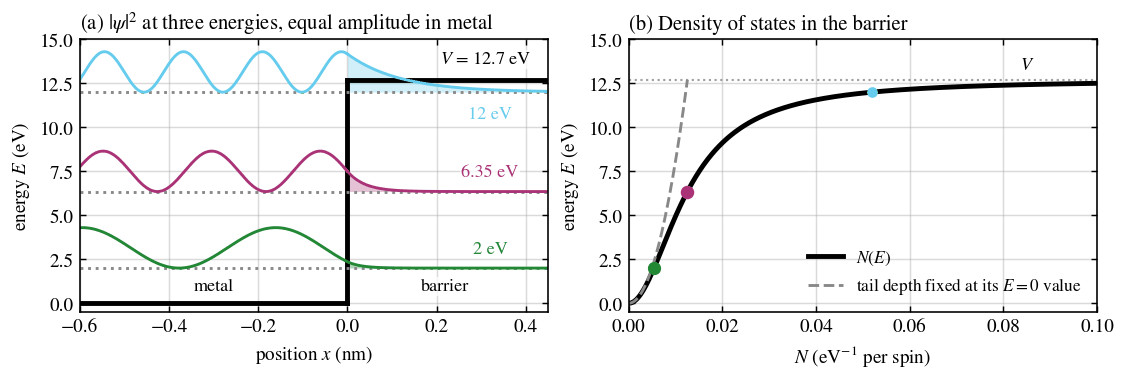

You can get a number out of (a), check it in (b), and then use (b) to make a decision. Take the light blue state at 12 eV. The model is a one-dimensional potential step with the free-electron mass on both sides and a very thick barrier.

**1. Height: how much arrives at the interface?** Measure from the dotted baseline, since the curves are shifted up to their energies. At $x=0$ the blue curve stands at about $h=0.95$ of its crest height in the metal.

**2. Depth: how far does it reach?** Follow the shaded tail until its height above the baseline has dropped to 37% of its value at $x=0$. That happens at about $d=0.12$ nm. For an exponential tail, the shaded area is the starting height times $d$.

**3. Crest spacing: how many such states are there?** One tail isn't yet a density of states. In a metal of thickness $L$, each new level fits in one more half-wave, and the levels per eV turn out proportional to $L$ times the crest spacing $a$. Blue crests are about $a=0.18$ nm apart.

**4. Multiply.** A thick metal holds a weight of crest height times $L/2$, so the barrier's share of one state is $2hd/L$. The level density is $La/(2\pi^2c)$, with $c=\hbar^2/2m=0.0381$ eV nm². The thickness cancels:

$$N=\frac{h\,d\,a}{\pi^2c}\approx\frac{0.95\times0.12\times0.18}{0.376}\approx0.055\ \text{eV}^{-1}\ \text{per spin}.$$

Now read the position of the blue dot in (b). It should agree to within about a tenth, which is as well as you can read $d$.

**5. Decide.** Suppose you want to know why $N$ climbs so steeply near $V$: do the states crowd at the interface, or reach deeper? The dashed curve separates the two. It holds $d$ fixed, so only $h\,a$ can change, and that product is proportional to the density of states right at the interface. Compare both curves between the same two energies, those of the magenta and blue dots.

- The black curve rises about fourfold. This is the whole change in $h\,a\,d$.
- The dashed curve rises only about 1.4-fold. This is the change in $h\,a$: the taller tails are partly offset by the closer crests, meaning fewer levels per eV.

Divide the first factor by the second: the tail gets about 3 times longer. That outweighs the 1.4 at the interface, so the answer is mainly depth. That matters if you put in a thin barrier: the extra states near $V$ are the ones that need room. Once $d$ is no longer small compared with the barrier thickness, stop using the black curve.

To practise, repeat steps 1–4 for magenta. Its height $h$ is an especially simple fraction, but zoom in for $d$.